Static self-energy and the correlation density

1. Conventions and statement

Consider N electrons in the field of fixed nuclei, described in a finite basis of real, orthonormal, canonical Hartree–Fock spin orbitals with energies ε_p. The indices i, j, k label occupied orbitals, a, b, d virtual orbitals, and p, q, r, s, u orbitals of either kind. The occupation numbers in the Hartree–Fock determinant Φ are n_i = 1 and n_a = 0, and every ε_a lies above every ε_i. The diagonal matrices with elements ε_p and n_p are written ε and n. We set ħ = 1. In the integral ⟨pq|rs⟩ the first electron occupies p and r, the second q and s, and ⟨pq‖rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩.

The Hamiltonian is

H = ∑_p ε_p c†_p c_p + λW,
W = ¼ ∑_pqrs ⟨pq‖rs⟩ c†_p c†_q c_s c_r − ∑_pq v_pq c†_p c_q,   (1)

where v_pq = ∑_i ⟨pi‖qi⟩ is the Hartree–Fock potential. The molecule corresponds to λ = 1. Orders are powers of λ at fixed orbitals and orbital energies. The ground state Ψ, of energy E, is taken to be nondegenerate, real and normalised, and ⟨…⟩ denotes an expectation value in it.

The density matrix is ρ_pq = ⟨c†_q c_p⟩, and the correlation density is Δρ = ρ − n. The Coulomb and exchange potential of any one-particle matrix Z is

K[Z]_pq = ∑_rs ⟨pr‖qs⟩ Z_sr,   (2)

so that v = K[n]. The anticommutation rules give

[c_p, H] = ε_p c_p + λJ_p,
J_p = ½ ∑_rsu ⟨pr‖su⟩ c†_r c_u c_s − ∑_s v_ps c_s.   (3)

For two operators X and Y that each remove one electron, define

⟨⟨X; Y†⟩⟩ = ⟨X (ω − H + E)⁻¹ Y†⟩ + ⟨Y† (ω + H − E)⁻¹ X⟩.   (4)

The Green's function is G_pq(ω) = ⟨⟨c_p; c†_q⟩⟩, and at λ = 0 it becomes G⁰ = (ω − ε)⁻¹. The Dyson equation defines the self-energy,

G = G⁰ + G⁰ΣG,   Σ(ω) = S + M(ω),   (5)

where S = Σ(∞) is the static part and the dynamic part M vanishes as ω → ∞.

Three statements are to be derived. First, the static part is the Coulomb and exchange potential of the correlation density:

S_pq = λK[Δρ]_pq = λ ∑_rs ⟨pr‖qs⟩ (ρ_sr − n_r δ_rs).   (6)

Second, Δρ starts at second order and S at third. Third, with a source matrix Q that is constructed below,

S_pq + λ ∑_jb (⟨pj‖qb⟩ + ⟨pb‖qj⟩) S_bj/(ε_b − ε_j) = λK[Q]_pq + O(λ⁵).   (7)

For p = a and q = i this is a closed, linear, inhomogeneous system for the occupied–virtual elements. Once it is solved, (7) gives the other elements by substitution.

2. First derivation: equations of motion and a contour integral

The high-frequency limit

Multiply (4) by ω and use ω(ω − H + E)⁻¹ = 1 + (H − E)(ω − H + E)⁻¹, with the corresponding identity for the second resolvent. Since (H − E)Ψ = 0, the factor H − E can be turned into a commutator with either operator:

ω⟨⟨X; Y†⟩⟩ = ⟨{X, Y†}⟩ + ⟨⟨[X, H]; Y†⟩⟩
 = ⟨{X, Y†}⟩ + ⟨⟨X; [Y, H]†⟩⟩.

Apply the first form to G_pq, and the second to the new function that it produces. With (3),

(ω − ε_p) G_pq = δ_pq + λ⟨⟨J_p; c†_q⟩⟩,
(ω − ε_q) ⟨⟨J_p; c†_q⟩⟩ = ⟨{J_p, c†_q}⟩ + λR_pq,   (8)

where R_pq(ω) = ⟨⟨J_p; J†_q⟩⟩. The anticommutator follows from

{c†_r c_u c_s, c†_q} = δ_sq c†_r c_u − δ_uq c†_r c_s.

The two terms contribute equally, because the integral in J_p is antisymmetric in s and u. They cancel the factor ½, and

{J_p, c†_q} = ∑_rs ⟨pr‖qs⟩ c†_r c_s − v_pq.

Its expectation value is K[ρ]_pq − K[n]_pq = K[Δρ]_pq. The two equations (8) therefore combine into

G = G⁰ + G⁰TG⁰,   T(ω) = λK[Δρ] + λ²R(ω).   (9)

Comparison with (5) gives ΣG = TG⁰, and hence

Σ = T(1 + G⁰T)⁻¹.   (10)

In a finite basis the spectrum of H is bounded, so R and G⁰ both vanish as ω → ∞. The limit of (10) is then λK[Δρ], which proves (6).

The order at which S starts

The second term of (4) has its poles at the removal energies, E minus an energy of N − 1 electrons. The first has its poles at the addition energies, an energy of N + 1 electrons minus E. At λ = 0 the two sets are separated by the orbital gap, and by continuity they stay separated for small λ. Let Γ be a fixed counterclockwise contour that encloses all removal energies and no addition energy. The residues inside add up to ⟨c†_q c_p⟩, so

ρ = (1/2πi) ∮ G(ω) dω,   n = (1/2πi) ∮ G⁰(ω) dω.   (11)

A nondegenerate eigenvector of a finite matrix is analytic in λ, and Δρ vanishes at λ = 0. Thus Δρ is at most of first order, and (9) shows that T = O(λ²) on Γ. It follows that G − G⁰ = O(λ²). Inserting this in (11) sharpens the estimate to Δρ = O(λ²), and (6) then gives S = O(λ³).

Equation (10) also gives Σ = T + O(λ⁴). Consequently

M = λ²R + O(λ⁴),   G = G⁰ + G⁰(S + M)G⁰ + O(λ⁴).   (12)

The linear system

Insert (12) into (11). The term with S contains the integral of 1/[(ω − ε_p)(ω − ε_q)]. If both orbitals are virtual, no pole is enclosed. If both are occupied, the enclosed residues sum to zero. For one virtual orbital a and one occupied orbital i, the residue at ε_i is 1/(ε_i − ε_a). Define the source by

Q_pq = (1/2πi) ∮ M_pq(ω) dω/[(ω − ε_p)(ω − ε_q)].   (13)

Then, up to terms of fourth order,

Δρ_ij = Q_ij,   Δρ_ab = Q_ab,
Δρ_ai = Δρ_ia = Q_ai + S_ai/(ε_i − ε_a).   (14)

Now put (14) into (6). The element Δρ_bj is multiplied by ⟨pj‖qb⟩, and Δρ_jb by ⟨pb‖qj⟩. Moving the terms with S to the left gives (7), and the factor λ in (6) raises the remainder to fifth order. The coefficient matrix of the system is 1 + O(λ), so solving it leaves the order of the remainder unchanged.

The leading source

By (12), the second-order coefficient of M is R at λ = 0. The term with v in J_p cancels the contractions of the three-operator product with respect to Φ. Hence J†_qΦ consists of states with two particles and one hole, and J_pΦ of states with two holes and one particle. Equation (4) gives

M⁽²⁾_pq = ½ ∑_jbd ⟨pj‖bd⟩⟨qj‖bd⟩/(ω + ε_j − ε_b − ε_d)
 + ½ ∑_jkb ⟨pb‖jk⟩⟨qb‖jk⟩/(ω + ε_b − ε_j − ε_k).

The poles of the first sum lie outside Γ, and those of the second inside. The integrand of (13) falls as 1/ω³, so each integral equals either the sum of the residues inside or minus the sum of those outside.

For Q_ij the second sum has no pole outside, and the first gives minus the residue at its own pole. For Q_ab the first sum has no pole inside, and the second gives the residue at its own pole. For Q_ai the first sum gives the residue at ε_i, and the second minus the residue at ε_a. With the amplitudes

t_ij^ab = ⟨ab‖ij⟩/(ε_i + ε_j − ε_a − ε_b),   (15)

the results are

Q⁽²⁾_ij = −½ ∑_kbd t_ik^bd t_jk^bd,
Q⁽²⁾_ab = ½ ∑_jkd t_jk^ad t_jk^bd,
Q⁽²⁾_ai = [∑_jbd ⟨aj‖bd⟩ t_ij^bd − ∑_jkb ⟨ib‖jk⟩ t_jk^ab]/[2(ε_i − ε_a)].   (16)

Since S is of third order, (14) identifies λ²Q⁽²⁾ as the second-order density. The leading static self-energy is λ³K[Q⁽²⁾].

3. Second derivation: diagrams and the stationary state

Summing the static diagrams

The time-ordered function G_pq(t, t′) = −i⟨𝒯 c_p(t) c†_q(t′)⟩ has (4) as its Fourier transform, with the poles displaced infinitesimally from the real axis. By the Gell-Mann–Low theorem and Wick's theorem, it is the sum of all connected diagrams built from lines G⁰, four-leg vertices λ⟨pq‖rs⟩ and two-leg vertices −λv_pq. Each vertex acts at a single time. The self-energy is the sum of those diagrams, with their two external lines removed, that cannot be split by cutting one line. We sort them by where the external lines were attached.

Suppose that they were attached to different vertices. For each time ordering of the vertices, the time integrations give one energy denominator for each interval between successive vertices. The intervals between the two points of attachment carry ω in their denominators. There is at least one such interval, so the diagram vanishes as ω → ∞ and belongs to M.

Suppose instead that both lines were attached to the same vertex. The diagram is then proportional to δ(t − t′), is independent of ω, and belongs to S. One such diagram is the two-leg vertex itself. In every other, the vertex is λ⟨pr‖qs⟩, and its two remaining legs are joined by the rest of the diagram. Removing the vertex leaves a connected diagram of G_sr with both ends at the same time.

Conversely, each diagram of G_sr, closed on that vertex, gives one irreducible diagram, since no cut can separate two external points on the same vertex. The sum of these diagrams is therefore a single loop of the full G. In (1) the creation operators stand on the left, which fixes the equal-time limit as t′ = t + 0. With the factor −i of the closed loop,

S_pq = −λv_pq − iλ ∑_rs ⟨pr‖qs⟩ G_sr(t, t + 0).

The definition of time ordering gives G_sr(t, t + 0) = i⟨c†_r c_s⟩ = iρ_sr. Thus S = λK[ρ] − λK[n], which is (6).

The density from the wave function

In Rayleigh–Schrödinger theory Ψ is proportional to Φ + λΨ₁ + λ²Ψ₂ + …, with corrections orthogonal to Φ. The matrix element of W between Φ and the single excitation c†_a c_i Φ is ∑_j ⟨aj‖ij⟩ − v_ai = 0, which is Brillouin's theorem. A two-body operator excites at most two electrons, so Ψ₁ consists of double excitations:

Ψ₁ = ¼ ∑_ijab t_ij^ab c†_a c†_b c_j c_i Φ.

Here t_ij^ab is the matrix element ⟨ab‖ij⟩ divided by the difference of unperturbed energies, as in (15). A one-body operator cannot connect Φ with a double excitation, and the norm changes first at second order. Hence Δρ has no first-order term, and by (6) S starts at third order.

For the diagonal blocks, write Δρ_ij = −⟨c_i c†_j⟩ and Δρ_ab = ⟨c†_b c_a⟩. Both c†_j and c_a annihilate Φ, so the leading terms are

Δρ_ij = −λ²⟨c†_i Ψ₁|c†_j Ψ₁⟩ = −½ λ² ∑_kbd t_ik^bd t_jk^bd,
Δρ_ab = λ²⟨c_b Ψ₁|c_a Ψ₁⟩ = ½ λ² ∑_jkd t_jk^ad t_jk^bd.

These agree with the first two lines of (16). The third-order terms of these blocks are overlaps of the same form between Ψ₁ and Ψ₂. Because the excitation levels must match, they involve just the double excitations in Ψ₂.

The occupied–virtual block from stationarity

Since Ψ is an eigenstate,

⟨c†_q [c_p, H]⟩ = ⟨c†_q (E − H) c_p⟩,

and the right side is symmetric in p and q. To evaluate the left side, split the two-particle density into products of ρ and a remainder, the cumulant Λ:

⟨c†_q c†_r c_u c_s⟩ = ρ_sq ρ_ur − ρ_uq ρ_sr + Λ(su, qr).

Insert (3). The two products together give λK[ρ]ρ, and the term with v gives −λK[n]ρ. By (6) their sum is Sρ. The left side is thus the pq element of (ε + S)ρ + λC, where

C_pq = ½ ∑_rsu ⟨pr‖su⟩ Λ(su, qr).

The antisymmetric part of this matrix must vanish:

[ε + S, ρ] + λ(C − Cᵀ) = 0.   (17)

Take the ai element and use ρ = n + Δρ. Since [ε, ρ]_ai = (ε_a − ε_i)Δρ_ai and [S, n]_ai = S_ai,

(ε_i − ε_a) Δρ_ai = S_ai + λ(C_ai − C_ia) + [S, Δρ]_ai.

The last term is O(λ⁵). Define a symmetric matrix P by

P_ij = Δρ_ij,   P_ab = Δρ_ab,
P_ai = λ(C_ai − C_ia)/(ε_i − ε_a).   (18)

Then Δρ_ai = P_ai + S_ai/(ε_i − ε_a) + O(λ⁵). Substituting this and the two diagonal blocks in (6) gives (7), with P in place of Q.

It remains to show that P can be found without knowing S. Through third order, P_ai requires Λ through second order. To that order the expectation value of a two-body operator involves Φ, Ψ₁, and the single and double excitations in Ψ₂. The single excitations enter linearly. To linear order, Φ plus single excitations is a determinant of rotated orbitals, whose cumulant vanishes, so they drop out of Λ. Thus P is fixed through third order by the first- and second-order double-excitation amplitudes, which follow directly from Φ and Ψ₁.

In first order the nonzero elements of the cumulant are Λ(ab, ij) = Λ(ij, ab) = λt_ij^ab. They give

C_ai = ½ λ ∑_jbd ⟨aj‖bd⟩ t_ij^bd,
C_ia = ½ λ ∑_jkb ⟨ib‖jk⟩ t_jk^ab,

and (18) reproduces the third line of (16). Moreover, P and Q both satisfy (14) up to fourth-order terms, with the same Δρ and S. Hence P = Q + O(λ⁴), and the two routes give the same S through fourth order.

4. What each route assumes

Both routes use a finite basis and a Hamiltonian with an instantaneous two-body interaction that conserves particle number. Real orbitals make ρ and S symmetric, which merges the ai and ia elements into one unknown. To use (7) at λ = 1, its occupied–virtual coefficient matrix must be nonsingular there.

In both routes the third-order onset rests on the Hartree–Fock reference. If the orbitals belonged to another one-body potential v′, which then replaced v in (1), either argument would give S = λ(K[ρ] − v′). This contains the first-order term λ(K[n] − v′).

The first route obtains (6) from the anticommutation rules and the eigenvalue equation for Ψ. It makes no expansion in λ, so (6) holds at λ = 1 whether or not the perturbation series converges. Its counting of orders adds analyticity at λ = 0 and a gap through which Γ can pass. Its linear system adds one approximation, the replacement of G by G⁰ on the right of the Dyson equation, and takes M as input. With M through second order it gives S through third order, and with M through third order it gives S through fourth.

The second route assumes that Ψ develops from Φ as the interaction is switched on. It obtains (6) as an identity between power series, which carries over to λ = 1 if the series converge there. Its linear system needs neither M nor a contour. It uses the stationarity of Ψ, omits the fifth-order commutator [S, Δρ], and takes the double-excitation amplitudes as input. Amplitudes through second order give S through fourth order.

5. The correlated dipole change of a polar bond

As a model of a polar diatomic molecule, take two electrons in two orthonormal atomic orbitals A and B. The site energies are −D/2 and +D/2, the hopping element is −τ, and two electrons on the same site repel with energy U. Each site carries a core charge +e, and the sites are a distance ℓ apart. The assumed parameters are D = 5 eV, τ = 2 eV, U = 3 eV and ℓ = 0.15 nm. All numbers below belong to this model.

Matrices now refer to one spin direction. The occupied orbital is φ₁ = A cos θ + B sin θ, and the virtual orbital is φ₂ = −A sin θ + B cos θ. Put m = cos 2θ and z = sin 2θ. The diagonal elements of the Fock matrix differ by D − Um, so self-consistency requires

(D − Um)z = 2τm,   g = ε₂ − ε₁ = 2τ/z.

This gives m = 0.618 and g = 5.09 eV. We write x = U/g.

The dipole moment, directed from A to B, is μ = eℓ(2ρ_AA − 1). Its Hartree–Fock value is eℓm = 4.45 debye. In the site basis (6) makes S diagonal, with S_AA = −S_BB = λUΔρ_AA. At λ = 1 the static self-energy is therefore proportional to the correlated dipole change Δμ = 2eℓΔρ_AA:

S_AA = UΔμ/(2eℓ).

The integrals needed for the source are ⟨11|22⟩ = Uz²/2 and ⟨12|22⟩ = −⟨11|12⟩ = Uzm/2. The diagonal element of W in the doubly excited state exceeds that in Φ by 2(v₁₁ − v₂₂) = 2Um². Through second order the double-excitation amplitude is then

η = λη₁(1 − λxm²),   η₁ = −xz²/4.

The interaction couples opposite spins. For those, with spin up first in each pair, the cumulant through second order is

Λ(11, 22) = Λ(22, 11) = η,
Λ(11, 11) = Λ(22, 22) = η²,
Λ(12, 12) = Λ(21, 21) = −η².

Hence C₂₁ − C₁₂ = Uzm(η − 2η²). Equation (18) gives P₂₂ = −P₁₁ = η² and P₂₁ = −λxzm(η − 2η²). Transforming to the site basis, through third order,

P_AA = −mP₂₂ − zP₂₁ = −λ²mη₁² [5 − λx(6m² − 2z²)].

Since S₂₁ = −zS_AA, the density relation (14), with P as source, becomes Δρ_AA = P_AA − z²S_AA/g. The linear system reduces to one equation, with the solution

S_AA = λUP_AA/(1 + λxz²).

Its leading term is −5λ³Umη₁², which is nonzero for a polar bond and vanishes for the symmetric bond, m = 0. At λ = 1 the feedback of S on the density divides the source by 1.36.

For comparison, diagonalise H at λ = 1 in the three singlet states with both electrons on A, one on each site, and both on B. The diagonal elements are U − D, 0 and U + D, and neighbouring states are coupled by −√2 τ. The lowest eigenvector gives ρ_AA, and (6) gives S_AA. The four results are:

Leading order: S_AA = −76.9 meV, Δμ = −0.369 debye.
Linear system, second-order source: S_AA = −56.4 meV, Δμ = −0.271 debye.
Linear system, source through third order: S_AA = −49.3 meV, Δμ = −0.237 debye.
Diagonalisation: S_AA = −52.4 meV, Δμ = −0.252 debye.

In this model correlation moves electronic charge from A to B and reduces the dipole moment. The static self-energy lowers the potential energy of an electron on A and raises it on B, which opposes that transfer. Both solutions of the linear system include this response, and both lie closer to the diagonalisation result than the leading-order value does.

The repulsion U is varied in the plot of these four results for S_AA, at λ = 1 with D = 5 eV and τ = 2 eV held fixed and the Hartree–Fock orbitals recomputed for each U. All four curves start as U³, but the leading order increasingly overestimates the magnitude of S_AA as U grows. The two solutions of the linear system, which include the feedback of S on the density, stay close to the diagonalisation result over the whole range shown.

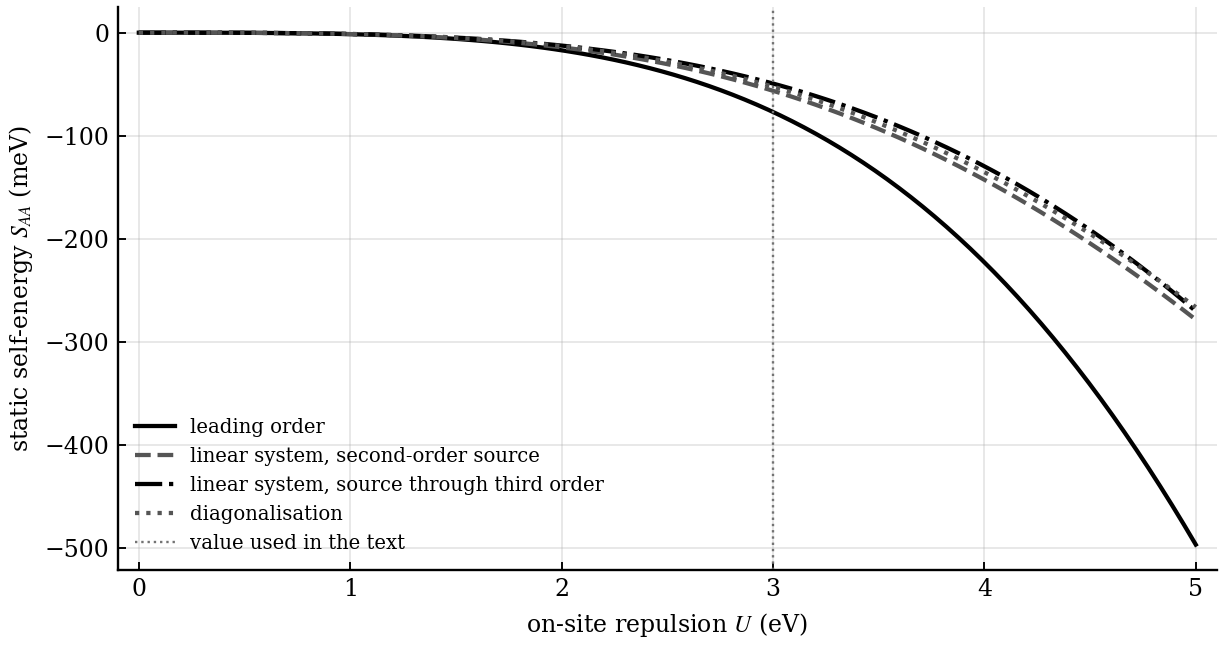

